# Canonical occupation numbers and the failure of Wick factorisation

## Premises and result

Consider identical particles that do not interact, with a discrete set of modes $i$ of energies $\varepsilon_i$. A mode is one single-particle state, spin included, so a degenerate level consists of several modes. The Hamiltonian is $H=\sum_i\varepsilon_i n_i$, with $n_i=a_i^\dagger a_i$. The statistics is carried by a sign, $\sigma=+1$ for bosons and $\sigma=-1$ for fermions:

$$a_ia_j^\dagger-\sigma a_j^\dagger a_i=\delta_{ij},\qquad a_ia_j-\sigma a_ja_i=0. \tag{1}$$

The eigenvalues of $n_i$ are $0,1,2,\dots$ for bosons and $0,1$ for fermions. At temperature $T$, with $\beta=1/k_BT$, we write

$$x_i=e^{-\beta\varepsilon_i},\qquad y_i=e^{\beta\varepsilon_i}=1/x_i .$$

The canonical partition function and averages are

$$Z_N=\mathrm{Tr}_N\,e^{-\beta H},\qquad \langle Q\rangle_N=\frac{1}{Z_N}\mathrm{Tr}_N\left(e^{-\beta H}Q\right),$$

where $\mathrm{Tr}_N$ runs over the states with $N$ particles. An average without a subscript refers to $N$ particles, and $N\ge1$. By convention $Z_0=1$ and $Z_K=0$ for $K<0$.

We assume that $Z_1=\sum_i x_i$ is finite and, for fermions, that there are at least $N$ modes. Every term of $Z_N$ occurs in the expansion of $Z_1^N$, so $0<Z_N\le Z_1^N$. No occupation exceeds $N$, so all moments of the occupations are finite.

The mean occupation of a mode is

$$\langle n_i\rangle=\sum_{l=1}^{N}\sigma^{l+1}x_i^{\,l}\,\frac{Z_{N-l}}{Z_N}, \tag{2}$$

and for two modes with $\varepsilon_i\ne\varepsilon_j$

$$\langle n_in_j\rangle=-\sigma\,\frac{y_i\langle n_i\rangle-y_j\langle n_j\rangle}{y_i-y_j}. \tag{3}$$

The pair average is thus a linear combination of the two mean occupations, where Wick factorisation would give their product. We derive (2) and (3) first from a generating function and then, independently, from the operator algebra.

## First derivation: the generating function

### Removing the constraint

The occupation-number states diagonalise $H$, so

$$Z_N=\sum_{\{n_k\}}\delta_{N,\,\sum_k n_k}\prod_k x_k^{\,n_k}. \tag{4}$$

The Kronecker symbol couples the modes. Multiplying by $z^N$ and summing over $N$ removes it, and each occupation is then summed on its own. A bosonic mode gives the geometric series $1/(1-zx_k)$ and a fermionic mode gives $1+zx_k$. Both cases are contained in

$$\Xi(z)=\sum_{N=0}^\infty Z_Nz^N=\prod_k\left(1-\sigma zx_k\right)^{-\sigma}. \tag{5}$$

Because $\sum_kx_k$ is finite, there is a largest weight $x_{\max}$, and the product converges absolutely for $|z|<1/x_{\max}$. We write $[z^N]$ for the operation that takes the coefficient of $z^N$ in a power series. It is linear, and $[z^N]\,z^l\,\Xi=Z_{N-l}$.

### One mode

Treat the $x_k$ as independent variables. The operator $D_i=x_i\,\partial/\partial x_i$ multiplies each term of (4) by $n_i$. Hence

$$Z_N\langle n_i\rangle=[z^N]\,D_i\Xi,\qquad Z_N\langle n_in_j\rangle=[z^N]\,D_iD_j\Xi . \tag{6}$$

The variable $x_i$ appears in a single factor of (5). Logarithmic differentiation of that factor gives $D_i\Xi=f_i\,\Xi$, with

$$f_i(z)=\frac{zx_i}{1-\sigma zx_i}=\frac{z}{y_i-\sigma z}=\sum_{l=1}^\infty\sigma^{l+1}x_i^{\,l}z^l . \tag{7}$$

Insert the series into the first of equations (6). The term of order $l$ contributes $\sigma^{l+1}x_i^{\,l}Z_{N-l}$, and the terms with $l>N$ contribute nothing. Division by $Z_N$ gives (2).

### Two modes

For $i\ne j$ the function $f_j$ does not depend on $x_i$, so

$$Z_N\langle n_in_j\rangle=[z^N]\,f_if_j\,\Xi . \tag{8}$$

The product $f_if_j$ can be reduced to a sum. From (7), $1/f_i=y_i/z-\sigma$, and $z$ cancels in the combination

$$\frac{y_j}{f_i}-\frac{y_i}{f_j}=\sigma\,(y_i-y_j).$$

Multiplying by $f_if_j$ and dividing by $\sigma(y_i-y_j)$, which is nonzero for different energies, we find

$$f_if_j=-\sigma\,\frac{y_if_i-y_jf_j}{y_i-y_j}. \tag{9}$$

The coefficients of $f_i$ and $f_j$ on the right do not contain $z$, so they pass through $[z^N]$. Inserting (9) into (8) and using $[z^N]f_i\Xi=Z_N\langle n_i\rangle$ gives (3).

### Equal energies, second moments and the partition function

Multiplying out the two series in (8) gives a form that holds for $i\ne j$ at any energies:

$$\langle n_in_j\rangle=\sum_{l,m\ge1}\sigma^{l+m}x_i^{\,l}x_j^{\,m}\,\frac{Z_{N-l-m}}{Z_N}. \tag{10}$$

For two distinct modes with $x_i=x_j=x$, the $L-1$ terms with $l+m=L$ are equal, and

$$\langle n_in_j\rangle=\sum_{L=2}^N\sigma^L(L-1)\,x^L\,\frac{Z_{N-L}}{Z_N}. \tag{11}$$

For a single mode the second derivative also acts on $f_i$. Since $D_if_i=f_i(1+\sigma f_i)$, we have $D_i^2\Xi=[f_i+(1+\sigma)f_i^2]\,\Xi$. For fermions this says $\langle n_i^2\rangle=\langle n_i\rangle$. For bosons the coefficient of $(zx_i)^l$ in $f_i+2f_i^2$ is $2l-1$, so

$$\langle n_i^2\rangle=\sum_{l=1}^N(2l-1)\,x_i^{\,l}\,\frac{Z_{N-l}}{Z_N}\qquad(\sigma=+1). \tag{12}$$

Finally, sum (2) over all modes and use $\sum_in_i=N$:

$$NZ_N=\sum_{l=1}^N\sigma^{l+1}S_l\,Z_{N-l},\qquad S_l=\sum_kx_k^{\,l}. \tag{13}$$

Starting from $Z_0=1$, this recursion determines every partition function in the formulas above from the single-particle spectrum.

## Second derivation: cycling operators under the trace

### Moving an operator through the Boltzmann factor

We start again from the algebra (1). It gives

$$n_ka_i=\sigma a_k^\dagger a_ia_k=(a_ia_k^\dagger-\delta_{ik})\,a_k=a_in_k-\delta_{ik}a_i$$

for either statistics. Thus $n_k$ commutes with $a_i$ for $k\ne i$, and $[H,a_i]=-\varepsilon_ia_i$. The operator $a_i$ therefore turns an eigenstate of energy $E$ into one of energy $E-\varepsilon_i$, or annihilates it. Applying both sides to the eigenstates of $H$ proves

$$a_i\,e^{-\beta H}=x_i\,e^{-\beta H}a_i . \tag{14}$$

We also use the cyclic property of the trace between two spaces. If a bounded operator $X$ maps the $N$-particle space into the $(N-1)$-particle space and a trace-class operator $Y$ maps back, then $\mathrm{Tr}_N(YX)=\mathrm{Tr}_{N-1}(XY)$. These conditions are met below: on the $N$-particle space the norm of $a_i$ is at most $\sqrt N$, and $e^{-\beta H}$ has the finite trace $Z_N$.

### A recursion in the particle number

Let $Q$ be either the identity or $n_j$ with $j\ne i$. In both cases $Q$ commutes with $a_i$, so $n_iQ=a_i^\dagger Qa_i$. Carry the annihilation operator around the trace, move it through the Boltzmann factor with (14), and use $a_ia_i^\dagger=1+\sigma n_i$:

$$\begin{aligned}\mathrm{Tr}_N\big(e^{-\beta H}a_i^\dagger Qa_i\big)&=\mathrm{Tr}_{N-1}\big(a_ie^{-\beta H}a_i^\dagger Q\big)\\&=x_i\,\mathrm{Tr}_{N-1}\big(e^{-\beta H}(1+\sigma n_i)Q\big).\end{aligned}$$

With the abbreviation $G_N=Z_N\langle n_iQ\rangle_N$ this reads

$$G_N=x_iZ_{N-1}\langle Q\rangle_{N-1}+\sigma x_i\,G_{N-1}. \tag{15}$$

The vacuum has $n_i=0$, so $G_0=0$. Each substitution of (15) into itself lowers the particle number by one and supplies a factor $\sigma x_i$. After $N$ steps the remainder is proportional to $G_0$ and vanishes, which leaves

$$Z_N\langle n_iQ\rangle_N=\sum_{l=1}^N\sigma^{l-1}x_i^{\,l}\,Z_{N-l}\langle Q\rangle_{N-l}. \tag{16}$$

For $Q=1$ this is (2), because $\sigma^{l-1}=\sigma^{l+1}$. For $Q=n_j$, inserting (2) for each $\langle n_j\rangle_{N-l}$ gives the double sum (10), and with it the case of equal energies.

### A balance relation at fixed particle number

The pair formula follows without a change of particle number. For $i\ne j$ define the transfer operator

$$B=a_i^\dagger a_j,\qquad B^\dagger=a_j^\dagger a_i .$$

The operator $B$ moves a particle from mode $j$ to mode $i$, and $B^\dagger$ moves it back. From $[H,a_i]=-\varepsilon_ia_i$ and its adjoint we have $[H,B^\dagger]=-(\varepsilon_i-\varepsilon_j)B^\dagger$. The argument that led to (14) now gives

$$B^\dagger e^{-\beta H}=\frac{y_j}{y_i}\,e^{-\beta H}B^\dagger . \tag{17}$$

Cycle $B^\dagger$ around the $N$-particle trace:

$$\mathrm{Tr}_N\big(e^{-\beta H}BB^\dagger\big)=\mathrm{Tr}_N\big(B^\dagger e^{-\beta H}B\big)=\frac{y_j}{y_i}\,\mathrm{Tr}_N\big(e^{-\beta H}B^\dagger B\big).$$

Both operator products are functions of the occupations. By (1),

$$BB^\dagger=a_i^\dagger(1+\sigma n_j)\,a_i=n_i(1+\sigma n_j),$$

and in the same way $B^\dagger B=n_j(1+\sigma n_i)$. Therefore

$$y_i\,\langle n_i(1+\sigma n_j)\rangle=y_j\,\langle n_j(1+\sigma n_i)\rangle . \tag{18}$$

The two averages are the thermal means of the squared matrix elements for transfer from $i$ to $j$ and from $j$ to $i$, and (18) says that their ratio is a Boltzmann factor. Collecting the terms in $\langle n_in_j\rangle$ gives

$$\sigma\,(y_i-y_j)\langle n_in_j\rangle=-\big(y_i\langle n_i\rangle-y_j\langle n_j\rangle\big).$$

For different energies, division by $\sigma(y_i-y_j)$ gives (3). For equal energies the relation reduces to $\langle n_i\rangle=\langle n_j\rangle$, and the pair average is supplied by (11).

## The failure of Wick factorisation

### What factorisation would require

The canonical density operator is diagonal in the occupation numbers. Its two-operator averages are therefore $\langle a_i^\dagger a_j\rangle=\delta_{ij}\langle n_i\rangle$ and $\langle a_ia_j\rangle=\langle a_i^\dagger a_j^\dagger\rangle=0$. Wick factorisation is the statement that a four-operator average equals the sum over its pairings, which here would mean

$$\langle a_i^\dagger a_j^\dagger a_ja_i\rangle\overset{?}{=}(1+\sigma\delta_{ij})\,\langle n_i\rangle\langle n_j\rangle . \tag{19}$$

The operator on the left equals $n_in_j$ for $i\ne j$ and $n_i(n_i-1)$ for $i=j$. In terms of the covariance

$$C_{ij}=\langle n_in_j\rangle-\langle n_i\rangle\langle n_j\rangle ,$$

equation (19) requires $C_{ij}=0$ for distinct modes and a variance $C_{ii}=\langle n_i\rangle(1+\sigma\langle n_i\rangle)$.

Both requirements are met in the grand canonical ensemble, in which the particle number $N$ has probability $z^NZ_N/\Xi$, with a fugacity $0<z<1/x_{\max}$. There the mean occupation is $D_i\Xi/\Xi=f_i$, the pair average is $f_if_j$, and the variance is $f_i(1+\sigma f_i)$.

At fixed $N$ they cannot all be met. The sum $\sum_jn_j$ does not fluctuate, so its covariance with $n_i$ is zero:

$$\sum_{j\ne i}C_{ij}=-C_{ii}. \tag{20}$$

From here on, let there be at least two modes for bosons and more than $N$ modes for fermions. Each $n_i$ then takes at least two values with nonzero probability, so $C_{ii}>0$. By (20), every mode has a negative covariance with at least one other mode, and (19) fails. For $N=1$, for example, $y_i\langle n_i\rangle=1/Z_1$ is the same for all modes. Equation (3) gives $\langle n_in_j\rangle=0$, while the product of the means is $x_ix_j/Z_1^2$.

### A criterion for a given pair

Assign to each mode the fugacity that would reproduce its canonical occupation, by solving $f_i(\zeta_i)=\langle n_i\rangle$:

$$\zeta_i=\frac{y_i\langle n_i\rangle}{1+\sigma\langle n_i\rangle}.$$

Subtract $\langle n_i\rangle\langle n_j\rangle$ from (3) and put both terms over the denominator $y_i-y_j$. The numerator becomes $-\sigma$ times $y_i\langle n_i\rangle(1+\sigma\langle n_j\rangle)-y_j\langle n_j\rangle(1+\sigma\langle n_i\rangle)$, so that

$$C_{ij}=-\sigma\,(1+\sigma\langle n_i\rangle)(1+\sigma\langle n_j\rangle)\,\frac{\zeta_i-\zeta_j}{y_i-y_j}. \tag{21}$$

For two modes of different energy, the condition $C_{ij}=0$ is thus equivalent to $\zeta_i=\zeta_j$. The pair average factorises when both occupations lie on one Bose or Fermi distribution at temperature $T$, and fails to factorise when they do not.

### The sign of the covariance

A non-negative sequence $c_K$ without internal zeros is called log-concave if $c_K^2\ge c_{K-1}c_{K+1}$. We use the theorem that the convolution of two such sequences is again log-concave. By (5), the sequence $Z_K$ is a convolution of single-mode sequences, $1,x,x^2,\dots$ for bosons and $1,x,0,\dots$ for fermions, each of which is log-concave. Hence $Z_K$ is log-concave, and the inequality survives the limit of infinitely many modes.

For bosons, (2) and (10) give, for $i\ne j$,

$$C_{ij}=\frac{1}{Z_N^2}\sum_{l,m=1}^Nx_i^{\,l}x_j^{\,m}\left(Z_NZ_{N-l-m}-Z_{N-l}Z_{N-m}\right). \tag{22}$$

Log-concavity means that $Z_{K-1}/Z_K$ does not decrease with $K$. Multiplying $l$ such ratios shows that $Z_{N-l-m}/Z_{N-m}\le Z_{N-l}/Z_N$, so no bracket in (22) is positive. The bracket with $l=m=N$ equals $-1$. Every pair of distinct bosonic modes therefore has $C_{ij}<0$.

For fermions, let $Z'_K$ be the partition function with modes $i$ and $j$ removed. The occupations $(n_i,n_j)=(0,0),(1,0),(0,1),(1,1)$ have probabilities $p_{00},p_{10},p_{01},p_{11}$ equal to $Z'_N$, $x_iZ'_{N-1}$, $x_jZ'_{N-1}$ and $x_ix_jZ'_{N-2}$, each divided by $Z_N$. Since these add up to one, the covariance is $p_{11}p_{00}-p_{10}p_{01}$, and

$$C_{ij}=\frac{x_ix_j}{Z_N^2}\left[Z'_NZ'_{N-2}-(Z'_{N-1})^2\right]\le0 \tag{23}$$

by the log-concavity of $Z'_K$.

## Condensate and first excited mode of trapped lithium-7

Take $N$ = 50 atoms of $^7$Li in a single internal state. Each atom consists of an even number of fermions (three protons, four neutrons and three electrons) and is a boson. As a model, assume that the atoms do not interact and move in one dimension, in a harmonic potential with an assumed frequency $\nu$ = 200 Hz. All numbers below belong to this model.

A common shift of the energies cancels from canonical averages, so we measure them from the lowest mode: $\varepsilon_j=jh\nu$ with $j=0,1,2,\dots$ Then $x_j=q^j$, where $q=e^{-\beta h\nu}$. We call $j=0$ the condensate mode; $j=1$ is the first excited mode.

Replacing $z$ by $qz$ in (5) removes the factor with $j=0$, so $(1-z)\,\Xi(z)=\Xi(qz)$. The coefficients of $z^K$ give $Z_K-Z_{K-1}=q^KZ_K$, that is, $Z_{K-1}/Z_K=1-q^K$. The ratios needed in (2) are therefore

$$P_l=\frac{Z_{N-l}}{Z_N}=\prod_{k=N-l+1}^{N}\left(1-q^k\right).$$

Equations (2) and (12) become

$$\langle n_0\rangle=\sum_{l=1}^NP_l,\qquad\langle n_1\rangle=\sum_{l=1}^Nq^lP_l,\qquad\langle n_0^2\rangle=\sum_{l=1}^N(2l-1)P_l,$$

and (3), with $y_0=1$ and $y_1=1/q$, becomes

$$\langle n_0n_1\rangle=\frac{q\langle n_0\rangle-\langle n_1\rangle}{1-q}. \tag{24}$$

The table evaluates these formulas at four temperatures, together with the values that (19) would require.

| Quantity | 25 nK | 50 nK | 100 nK | 200 nK |
|---|---|---|---|---|
| $k_BT/h\nu$ | 2.60 | 5.21 | 10.4 | 20.8 |
| $\langle n_0\rangle$ | 45.76 | 38.16 | 21.92 | 7.12 |
| $\langle n_1\rangle$ | 2.14 | 4.71 | 8.05 | 5.35 |
| $\langle n_0n_1\rangle$ | 91.1 | 153.3 | 129.6 | 30.6 |
| Wick value $\langle n_0\rangle\langle n_1\rangle$ | 97.8 | 179.8 | 176.5 | 38.1 |
| $C_{01}$ | -6.7 | -26.5 | -46.9 | -7.6 |
| $C_{00}$ | 9.9 | 41.5 | 92.8 | 34.4 |
| Wick value $\langle n_0\rangle(1+\langle n_0\rangle)$ | 2139.4 | 1494.4 | 502.4 | 57.8 |

At each temperature $C_{01}$ is negative, as (22) demands, and the condensate variance lies below its Wick value. At 100 nK the condensate mode holds a fraction 0.44 of the atoms, and the pair average is 0.734 times the product of the means. The two fugacities are $\zeta_0$ = 0.9564 and $\zeta_1$ = 0.9791, so no single Bose distribution at this temperature fits both occupations. The first excited mode supplies a fraction 0.51 of the sum in (20) for $i=0$.

The covariance does not vanish when atoms are added at fixed temperature. Since $x_0=1$, the weight of a configuration is $\prod_{j\ge1}q^{jn_j}$, and $n_0=N-N_{\rm ex}$ with $N_{\rm ex}=\sum_{j\ge1}n_j$. The excited occupations are thus independent geometric variables, conditioned on $N_{\rm ex}\le N$. Without the condition $N_{\rm ex}$ has a finite mean and variance, so the first and second moments tend to their unconditioned values as $N\to\infty$. Now $C_{01}$ is minus the covariance of $N_{\rm ex}$ and $n_1$, which for independent variables is minus the variance of $n_1$. Hence

$$\lim_{N\to\infty}C_{01}=-\frac{q}{(1-q)^2}. \tag{25}$$

At 25 nK this limit is −6.70, and the value for 50 atoms is −6.70. In the same limit $\langle n_0\rangle$ grows as $N$ while $\langle n_1\rangle$ tends to $q/(1-q)$, so the ratio $\langle n_0n_1\rangle/\langle n_0\rangle\langle n_1\rangle$ tends to one. The variance $C_{00}$ tends to the finite variance of $N_{\rm ex}$, whereas its Wick value grows as $N^2$.

Temperature is varied in the figure, which shows $-C_{01}$ on logarithmic axes for $N$ = 10, 25 and 50 atoms at $\nu$ = 200 Hz, together with the limit (25); Wick factorisation would make this quantity zero. Each curve follows the limit at low temperature, then passes through a maximum and falls as the condensate mode empties. Adding atoms extends the agreement with (25) to higher temperatures and raises the maximum.

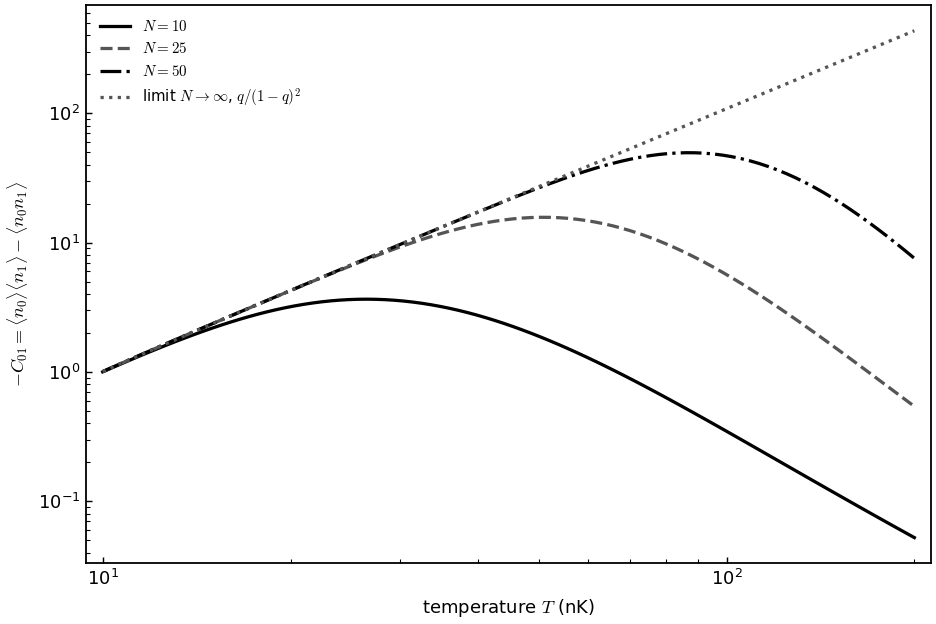

## What each route assumes

**Common premises.** Both routes use a canonical state at one temperature, discrete modes, finite partition functions and a definite statistics. Both need $\varepsilon_i\ne\varepsilon_j$ for the last division in (3). Neither takes a limit of large $N$ or of high or low temperature.

**The generating function.** The first route uses the allowed values of the occupations and the product form of the weights in (4). It makes no use of the operator algebra beyond these values. For (2), the factor $(1-\sigma zx_i)^{-\sigma}$ must split off from $\Xi$, and for (3) the factors of both modes must split off. The remaining factor is carried along unopened. Equations (2) and (3) therefore continue to hold if the other modes interact among themselves, provided that the interaction conserves particle number and does not involve modes $i$ and $j$, and that the $Z_K$ are the finite partition functions of that interacting system. The recursion (13) applies (2) to every mode and so assumes that all of them are free.

The variable $z$ in this route is a counting variable and is given no physical value. Each coefficient of a product of series involves finitely many terms, so the argument holds for formal power series and assumes no equivalence of ensembles.

**The cyclic trace.** The second route uses the algebra (1), the cyclic property of the trace and one commutator for each result, and it does not use the product (5). For (2) it needs $[H,a_i]=-\varepsilon_ia_i$ in every sector from $N$ particles down to one, because the recursion (15) passes through all of them. For (3) it needs $[H,B^\dagger]=-(\varepsilon_i-\varepsilon_j)B^\dagger$ within the $N$-particle sector.

The second condition follows from the first imposed on both modes $i$ and $j$, but the converse fails. To see this, add to $H$ the interaction

$$V=U\,(n_i+n_j)^2,\qquad U>0 .$$

A transfer between the two modes leaves $n_i+n_j$ unchanged, so $V$ commutes with $B^\dagger$, and (17), (18) and (3) remain true. The weights no longer factorise as the first route requires, and the commutator with $a_i$ is altered. Equation (2) is then lost: for one particle and two modes, $Z_1=e^{-\beta U}(x_i+x_j)$ and the occupation is $x_i/(x_i+x_j)$, while (2) would give $e^{\beta U}$ times this value.

**The role of fixed particle number.** Equation (3) is linear in the averages, with coefficients independent of $N$. It therefore holds in any mixture of canonical states of different $N$ at the same temperature with finite mean occupations. The grand canonical ensemble is such a mixture, and in it (3) and Wick factorisation hold together, as the identity (9) shows. Fixed $N$ enters through the sum rule (20), which excludes factorisation for all pairs at once and leaves (3) intact.